# Margin comments on fluorine actinometry when F₂ also makes excited F

**On the claim itself.** A monitoring discharge contains F atoms, F₂ molecules and argon. The ratio of one F line to one Ar line is read as a density of F atoms. If electron impact on F₂ also produces F atoms in the emitting level, the reading $n_{\mathrm{app}}$ exceeds the true density $n_{\mathrm F}$ by the fraction

$$B=\frac{n_{\mathrm{app}}-n_{\mathrm F}}{n_{\mathrm F}}=\frac{r(1-y)}{2y}.$$

Here $y$ is the fraction of F₂ molecules that have been dissociated, and $r=k_x/k_d$ is a ratio of two rate coefficients:

- $k_d$ belongs to direct excitation, $e+\mathrm F\to e+\mathrm F^*$.
- $k_x$ belongs to dissociative excitation, $e+\mathrm F_2\to e+\mathrm F^*+\mathrm F$.

The star marks the emitting level. The coefficient $k_x$ counts starred atoms produced, not dissociation events. If an event of coefficient $k_{\mathrm{ev}}$ yields $m$ starred atoms on average, then $k_x=m\,k_{\mathrm{ev}}$.

**On the premises.** The derivation uses the following:

1. The discharge is steady.
2. The emitting F level is filled by the two processes above and by nothing else. The emitting Ar level is filled by electron impact on ground-state Ar alone, with coefficient $k_a$.
3. An excited atom is lost by radiation or by collisional quenching, at a total rate $\Gamma_{\mathrm F}$ or $\Gamma_{\mathrm{Ar}}$. An F* atom has the same $\Gamma_{\mathrm F}$ whichever process made it.
4. Emitted photons are not reabsorbed, and atoms emit where they were excited.
5. The detector collects the whole profile of each line. Its spatial response $G$ is the same for both lines, up to constant sensitivities $\eta_{\mathrm F}$ and $\eta_{\mathrm{Ar}}$.
6. The rate coefficients and the loss rates are uniform over the viewed volume.

The third, fourth and fifth premises matter for fragments that leave F₂ with kinetic energy. They ensure that such an atom has the same chance of being counted as one excited directly.

**On the step from excitation to photons.** Let $A_{\mathrm F}$ be the radiative rate of the observed F line. An atom excited at time zero is still excited at time $t$ with probability $e^{-\Gamma_{\mathrm F}t}$. The probability that it emits on the observed line is therefore

$$\int_0^\infty A_{\mathrm F}\,e^{-\Gamma_{\mathrm F}t}\,dt=\frac{A_{\mathrm F}}{\Gamma_{\mathrm F}}.$$

In a steady discharge the photon rate equals the production rate times this probability. With electron density $n_e$ and F₂ density $n_{\mathrm M}$, the two signals are

$$I_{\mathrm F}=\eta_{\mathrm F}\frac{A_{\mathrm F}}{\Gamma_{\mathrm F}}\int G\,n_e\,(k_d n_{\mathrm F}+k_x n_{\mathrm M})\,dV,$$

$$I_{\mathrm{Ar}}=\eta_{\mathrm{Ar}}\frac{A_{\mathrm{Ar}}}{\Gamma_{\mathrm{Ar}}}\int G\,n_e\,k_a n_{\mathrm{Ar}}\,dV.$$

The two sources of F* add in the first integrand because each starred atom comes from one process or the other.

**On "the electron density cancels".** Take the neutral densities as uniform first. They then leave the integrals, and both signals contain the same factor $\int G\,n_e\,dV$. It cancels even when $n_e$ varies in space:

$$\frac{I_{\mathrm F}}{I_{\mathrm{Ar}}}=C\,\frac{n_{\mathrm F}+r\,n_{\mathrm M}}{n_{\mathrm{Ar}}},\qquad
C=\frac{\eta_{\mathrm F}A_{\mathrm F}\Gamma_{\mathrm{Ar}}\,k_d}{\eta_{\mathrm{Ar}}A_{\mathrm{Ar}}\Gamma_{\mathrm F}\,k_a}.$$

The cancellation removes $n_e$ but leaves $r$, because $r$ compares two processes that end in the same F level.

**On the word "apparent".** The apparent density is what follows when the ratio is interpreted with direct excitation alone, using the constant $C$ above and the actual argon density:

$$n_{\mathrm{app}}=\frac{n_{\mathrm{Ar}}}{C}\,\frac{I_{\mathrm F}}{I_{\mathrm{Ar}}}=n_{\mathrm F}+r\,n_{\mathrm M}.$$

Subtracting $n_{\mathrm F}$ and dividing by it gives

$$B=r\,\frac{n_{\mathrm M}}{n_{\mathrm F}}.$$

For $r>0$ and $n_{\mathrm M}>0$ the bias is positive. The share of the F signal that comes from F₂ is

$$\frac{r n_{\mathrm M}}{n_{\mathrm F}+r n_{\mathrm M}}=\frac{B}{1+B}.$$

**On the factor 2.** Let $n_0=n_{\mathrm M}+n_{\mathrm F}/2$ be the density of F₂ that would result if all F atoms present were paired again in the same volume. A dissociated fraction $y$ means

$$n_{\mathrm M}=(1-y)n_0,\qquad n_{\mathrm F}=2y\,n_0,$$

since each dissociated molecule supplies two atoms. Therefore

$$\frac{n_{\mathrm M}}{n_{\mathrm F}}=\frac{1-y}{2y},\qquad B=\frac{r(1-y)}{2y}.$$

This is the stated result. The 2 belongs to this definition of $y$. If composition is given instead by the particle fraction $f=n_{\mathrm F}/(n_{\mathrm F}+n_{\mathrm M})$, then $f=2y/(1+y)$, and the same bias reads $B=r(1-f)/f$. Inserting $f$ in place of $y$ in the first form would give half the correct value.

**On densities that vary along the line of sight.** Now let the neutral densities vary, while the coefficients and loss rates remain uniform. Define the weighted mean

$$\langle n\rangle=\frac{\int G\,n_e\,n\,dV}{\int G\,n_e\,dV}.$$

The signal ratio becomes $C(\langle n_{\mathrm F}\rangle+r\langle n_{\mathrm M}\rangle)/\langle n_{\mathrm{Ar}}\rangle$. The bias relative to $\langle n_{\mathrm F}\rangle$ keeps its form if $y$ is replaced by

$$\bar y=\frac{\langle n_{\mathrm F}\rangle}{\langle n_{\mathrm F}\rangle+2\langle n_{\mathrm M}\rangle}.$$

The fraction is thus formed from averaged densities, with each region weighted by $G\,n_e$.

**On dilution by the reaction.** Dissociation increases the number of particles. Consider a feed with F₂ mole fraction $x$ and the rest argon, at fixed pressure $p$ and gas temperature $T$. Assume that neutrals carry the pressure as an ideal gas, that dissociation is the only net reaction, and that transport does not separate the species. One feed particle then becomes, on average,

$$(1-x)+x(1-y)+2xy=1+xy$$

particles. With $N=p/(k_{\mathrm B}T)$, the densities are

$$n_0=\frac{xN}{1+xy},\qquad n_{\mathrm{Ar}}=\frac{(1-x)N}{1+xy}.$$

The factor $1+xy$ cancels in $n_{\mathrm M}/n_{\mathrm F}$, so dilution leaves $B$ unchanged. It returns if the undissociated feed value $(1-x)N$ is inserted for the argon density. The reading is then multiplied by $1+xy$, and the total fractional excess is

$$B'=(1+xy)(1+B)-1=B+xy(1+B).$$

**On why $r$ depends on the electrons.** A model shows the dependence. Let the electrons have a Maxwellian energy distribution with thermal energy $\theta=k_{\mathrm B}T_e$. Let each process have a cross section that vanishes below its threshold $E_j$ and above it is

$$\sigma_j(E)=\sigma_{0j}\left(1-\frac{E_j}{E}\right).$$

The index $j$ is $d$ or $x$. The electron speed is $\sqrt{2E/m_e}$, and the normalised energy distribution is $2\pi^{-1/2}\theta^{-3/2}\sqrt E\,e^{-E/\theta}$. Multiplying the three factors and integrating gives

$$k_j=\sigma_{0j}\,\frac{2}{\sqrt\pi\,\theta^{3/2}}\sqrt{\frac{2}{m_e}}\int_{E_j}^{\infty}(E-E_j)\,e^{-E/\theta}\,dE.$$

The substitution $E=E_j+\theta u$ turns the integral into $\theta^2e^{-E_j/\theta}\int_0^\infty u\,e^{-u}\,du=\theta^2e^{-E_j/\theta}$. Hence

$$k_j=\sigma_{0j}\sqrt{\frac{8\theta}{\pi m_e}}\,e^{-E_j/\theta},\qquad
r=s\,e^{-\Delta/\theta},$$

with $s=\sigma_{0x}/\sigma_{0d}$ and $\Delta=E_x-E_d$.

Energy conservation fixes the sign of $\Delta$. Start from ground-state molecules and ground-state atoms, and leave the motion of the centre of mass out of the balance. Direct excitation requires the level energy $E^*$. Dissociative excitation requires $E^*$, the dissociation energy $D>0$, and the kinetic energy $K\ge0$ released to the fragments at threshold. Thus $\Delta=D+K>0$. In this model

$$\frac{d\ln r}{d\ln\theta}=\frac{\Delta}{\theta}>0,$$

so hotter electrons increase the bias at fixed $y$.

**On weak dissociation.** In terms of $n_0$ the reading is

$$n_{\mathrm{app}}=n_0\,[\,r+(2-r)y\,].$$

As $y\to0$ at fixed $n_0$ and $r$, the true F density goes to zero, but the reading goes to $r n_0$. The fractional bias grows as $r/(2y)$, while the absolute excess $r(1-y)n_0$ stays finite.

The response to a change in $y$ is distorted as well. At fixed $n_0$ and $r$,

$$\frac{d\ln n_{\mathrm{app}}}{d\ln y}=\frac{(2-r)y}{r+(2-r)y},$$

whereas $d\ln n_{\mathrm F}/d\ln y=1$. For $0<r<2$ the first value lies between 0 and 1, so small fractional changes in F appear reduced. At $r=2$ the reading is $2n_0$ for every $y$ and carries no information about dissociation.

**On the dissociation needed for a given tolerance.** For $r>0$ the derivative $dB/dy=-r/(2y^2)$ is negative, so more dissociation means less bias. Requiring $B\le b$ with $b>0$ gives $r(1-y)\le2by$, and therefore

$$y\ge y_b=\frac{r}{r+2b}.$$

**On undoing the bias.** Define the apparent dissociated fraction as $y_{\mathrm{app}}=n_{\mathrm{app}}/(2n_0)$. Then

$$y_{\mathrm{app}}=y+\frac r2(1-y),\qquad
y=\frac{y_{\mathrm{app}}-r/2}{1-r/2}\quad(r\ne2).$$

The correction first subtracts the signal floor and then restores the slope. An error in $r$ carries over to $y$. Differentiating the first relation at fixed $y_{\mathrm{app}}$ gives

$$0=\left(1-\frac r2\right)dy+\frac{1-y}{2}\,dr.$$

Solving for $dy$, dividing by $y$ and using $r(1-y)/(2y)=B$ gives

$$\frac{dy}{y}=-\frac{B}{1-r/2}\,\frac{dr}{r}.$$

For $r<2$, an overestimate of $r$ subtracts too much and makes the corrected $y$ too small.

**On calibration against a known density.** Suppose the constant is not calculated for direct excitation but fitted at a state with dissociated fraction $y_c$, where $n_{\mathrm F}$ is known independently. The fitted constant is $C[1+B(y_c)]$, because the F₂ contribution is absorbed into it. At another $y$, with $C$ and $r$ unchanged, the remaining fractional error is

$$\frac{1+B(y)}{1+B(y_c)}-1=\frac{r(y_c-y)}{y\,[\,2y_c+r(1-y_c)\,]}.$$

For $0<r<2$ it vanishes at the calibration state, is positive at smaller $y$, and is negative at larger $y$. Calibration at one composition thus shifts the bias but does not remove its dependence on composition.

**On the size of the effect: a weakly dissociated model discharge.** The feed contains F₂ at mole fraction 0.1, with argon as the remainder. The pressure is 20 Pa, the gas temperature is 400 K, and the dissociated fraction is $y=$ 0.02. The electron model uses an assumed thermal energy $\theta$ of 2.5 eV, an assumed threshold difference $\Delta$ of 3 eV, and an assumed cross-section ratio $s$ of 0.1. The results below belong to this model.

The coefficient ratio is $r=s\,e^{-\Delta/\theta}=$ 0.0301. The bias follows as

$$B=\frac{r(1-y)}{2y},$$

which gives $B=$ 0.738, or an excess of 73.8 % over the true density. The densities are:

| Quantity | Value in cm⁻³ |
|---|---:|
| Total neutral density $N$ | 3.62 × 10¹⁵ |
| F₂ before dissociation, at the final dilution, $n_0$ | 3.61 × 10¹⁴ |
| True F density $n_{\mathrm F}$ | 1.45 × 10¹³ |
| Remaining F₂ density $n_{\mathrm M}$ | 3.54 × 10¹⁴ |
| Apparent F density $n_{\mathrm{app}}$ | 2.51 × 10¹³ |

F₂ supplies 42.5 % of the detected F signal. The apparent dissociated fraction is 0.0348, and the inverse formula returns the true value 0.02. Inserting the feed value for the argon density would raise the fractional excess from 0.7379 to 0.7414.

At fixed $n_0$ and $r$, the logarithmic response of the reading to $y$ is 0.567, compared with 1 for the true density. To keep the bias at or below a fraction $b=$ 0.1, the same $r$ requires a dissociated fraction of at least 0.131. This exceeds the fraction in the discharge, so the reading needs the F₂ correction to meet that tolerance.

The dissociated fraction $y$ runs along the horizontal axis, and the bias $B$ is plotted against it for three thermal energies $\theta$, with $\Delta=$ 3 eV and $s=$ 0.1 held fixed. Each curve falls as $y$ grows and meets the tolerance $b=$ 0.1 at its own $y_b$. Hotter electrons raise the bias at every $y$ shown and move this crossing to stronger dissociation.

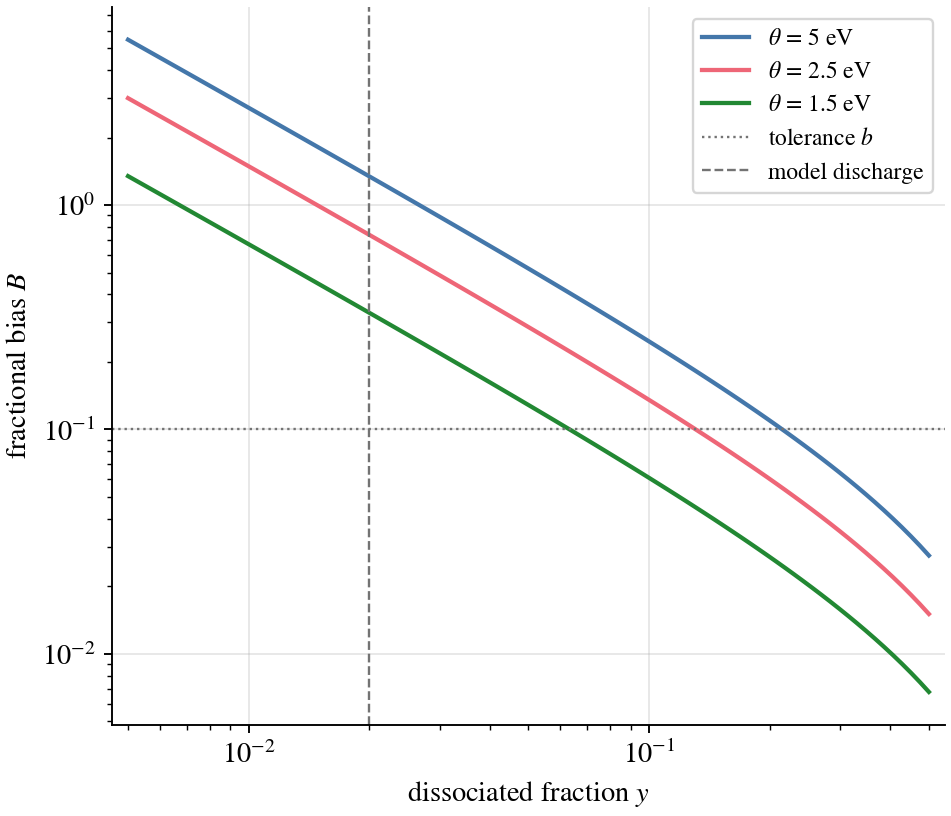

